# Choosing a photon energy that leaves one electron on each donor

A sample holds two kinds of double donor, P and Q, each starting with two electrons. The light should remove exactly one from each. The curves come from a variational helium-like effective-mass model (mass 0.082 $m_0$, dielectric constant 12.6); an effective charge $Z$ stands in for the central cell, so P, Q and R are model centres, not named impurities.

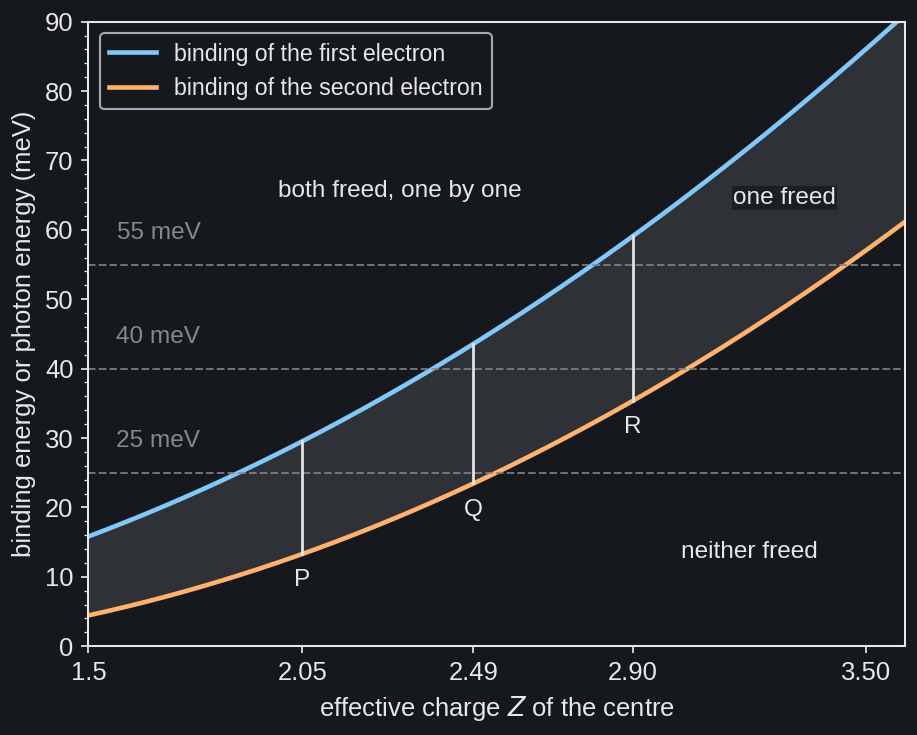

**Top of bar P, foot of bar Q.** These two ends fix the window: the photon must pass Q's orange threshold but stay below P's blue one. Read both; the window is about 6 meV wide.

**Orange curve at Q.** The trial function omits angular correlation, so this threshold is too low. The blue curve is exact within the model. Set the source a little above mid-window, near 27 meV.

**Dashed lines, inside the grey band.** Compare their lengths there: each spans about 0.65 in $Z$. The band's height and the curves' slope both grow roughly as $Z$, so a harder photon tolerates no wider spread of centres.

**Bars P and R.** They stand $2.90 - 2.05 = 0.85$ apart, too far for one photon energy to serve both. For Q with R, one of the dashed lines already does the job.

A run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
